## How does the electrostatic scale length of a ScAlN-barrier HEMT depend on its layers?

I am modelling a HEMT with a ScAlN barrier of thickness $d=$ 10 nm on a channel layer of thickness $t=$ 30 nm. My assumed relative permittivities are $\varepsilon_b=$ 16 for the barrier and $\varepsilon_c=$ 9 for the channel layer. The normal field vanishes at the bottom of the channel layer. How far does a drain disturbance reach under the gate, which limits does this length have, and does a high barrier permittivity shorten it?

---

## Answer

**At fixed barrier thickness, yes, down to a floor set by the thicker layer. At fixed barrier capacitance, it lengthens the reach.**

### The equation

Let $y$ run down from the gate and $x$ from the drain end towards the source. The premises are a fixed gate potential, isotropic permittivities and charges that do not respond to the disturbance. The disturbance potential then obeys Laplace's equation in each layer. A mode decaying as $e^{-x/\lambda}$ that meets the gate and bottom conditions is

$$\phi=e^{-x/\lambda}\begin{cases}A\sin(y/\lambda), & 0<y<d\\ B\cos[(d+t-y)/\lambda], & d<y<d+t.\end{cases}$$

Continuity of $\phi$ and of $\varepsilon\,\partial_y\phi$ at $y=d$ gives

$$\varepsilon_b\cot\frac d\lambda=\varepsilon_c\tan\frac t\lambda
\quad\Longleftrightarrow\quad
\tan\frac d\lambda\,\tan\frac t\lambda=r,\qquad r=\frac{\varepsilon_b}{\varepsilon_c}.$$

The largest root $\lambda$ belongs to the slowest decay. As $1/\lambda$ rises from 0 to $\pi/(2\max(d,t))$, the product of tangents rises from 0 to infinity, so this interval holds one root, and it is the largest $\lambda$.

### What dimensional analysis leaves

The thicknesses and permittivities enter as $\lambda/t=F(d/t,\,r)$. Three properties follow from the tangent form:

- Exchanging $d$ and $t$ at fixed $r$ leaves $\lambda$ unchanged.
- $\lambda$ falls as $r$ rises, but stays above $2\max(d,t)/\pi$.
- For $r=1$, $\lambda=2(d+t)/\pi$.

### Small and large permittivity ratio

**Small $r$, fixed $d/t$.** Both angles are small. Using $\tan z\approx z+z^3/3$,

$$\frac{dt}{\lambda^2}\left(1+\frac{d^2+t^2}{3\lambda^2}\right)\approx r
\;\Rightarrow\;
\lambda^2\approx\frac{dt}{r}+\frac{d^2+t^2}{3}.$$

**Large $r$, $d<t$.** Now $t/\lambda=\pi/2-\delta$ with $\delta\approx\tan(\pi d/2t)/r$, so

$$\lambda\approx\frac{2t}{\pi}\left[1+\frac{2}{\pi r}\tan\frac{\pi d}{2t}\right].$$

For $d>t$, exchange the two thicknesses. At $d=t$ the root is $\lambda=d/\arctan\sqrt r$, whose correction is of order $r^{-1/2}$: $\lambda\approx(2d/\pi)[1+2/(\pi\sqrt r)]$.

### Thin and thick layers

Let $d/t\to0$ at fixed $r$, and write $s=d/t$, $v=t/\lambda=\pi/2-\delta$. The equation becomes $\tan\delta=\tan(sv)/r$, hence

$$\delta\approx\frac{sv}{r}+\frac{(sv)^3}{3}\left(\frac1r-\frac1{r^3}\right).$$

Solving for $\lambda=t/v$ order by order gives

$$\lambda\approx\frac2\pi\left[t+\frac dr+\frac{\pi^2}{12}\left(\frac1r-\frac1{r^3}\right)\frac{d^3}{t^2}\right].$$

There is no $d^2$ term. This covers a thin barrier or a thick channel layer. Exchanging $d$ and $t$ covers the opposite pair.

### Crossovers

Equating leading forms locates them:

- **In $r$:** $\sqrt{dt/r}=2\max(d,t)/\pi$ at $r_\times=\dfrac{\pi^2}{4}\dfrac{\min(d,t)}{\max(d,t)}$.
- **In $d/t$, for $r\ll1$:** the plateau $2t/\pi$ gives way to $\sqrt{dt/r}$ at $d/t=4r/\pi^2$, and that to $2d/\pi$ at $d/t=\pi^2/(4r)$.
- **In $d/t$, for $r\gg1$:** $2t/\pi$ and $2d/\pi$ meet at $d=t$.

### Numbers for your model

Here $r=$ 1.78, above $r_\times=$ 0.822. The root is $\lambda=$ 22.8 nm.

| Approximation | $\lambda$ (nm) | Deviation from root (%) |
|---|---:|---:|
| Small $r$, leading | 13.0 | -43.1 |
| Small $r$, corrected | 22.4 | -1.9 |
| Large $r$, leading | 19.1 | -16.4 |
| Large $r$, corrected | 23.0 | 0.9 |
| Thin barrier, through $d$ | 22.7 | -0.7 |
| Thin barrier, through $d^3$ | 22.9 | 0.3 |

With $\varepsilon_b=\varepsilon_c$ and the same thicknesses, $\lambda$ would be 25.5 nm. Over a gate length of 100 nm, the slowest mode falls to 1.26 % of its starting amplitude, against 1.97 % for equal permittivities.

### Fixed capacitance reverses the trend

Hold the barrier capacitance per area, $\varepsilon_0\varepsilon_b/d$, fixed by setting $d=rw$ with $w$ and $\varepsilon_c$ constant. The equation is then

$$\frac{\tan(rw/\lambda)}{r}\tan\frac t\lambda=1.$$

With $\theta=rw/\lambda$, the first factor has the derivative $(2\theta-\sin2\theta)/(2r^2\cos^2\theta)>0$ with respect to $r$ at fixed $\lambda$. A larger $r$ therefore needs a larger $\lambda$.

In your model, a barrier with $\varepsilon_b=\varepsilon_c$ and the same capacitance is 5.62 nm thick and gives $\lambda=$ 22.68 nm, below the 22.84 nm of the high-permittivity barrier. The shorter reach at fixed $d$ thus comes with a larger barrier capacitance.

Does a higher barrier permittivity shorten the reach? The plot shows $\lambda$ against $r$ for $t=$ 30 nm, once at fixed $d=$ 10 nm and once at your model's barrier capacitance, where $d=rw$ with $w=$ 5.62 nm and constant $\varepsilon_c$. The first curve falls towards the floor $2t/\pi$ while the second rises, and they cross at your model's $r=$ 1.78.

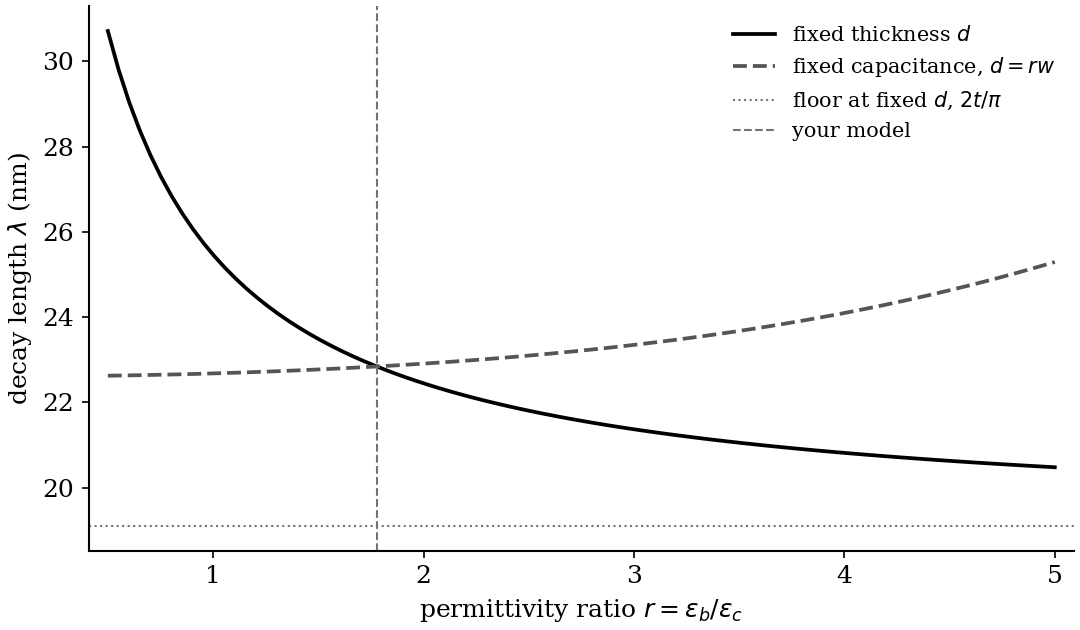

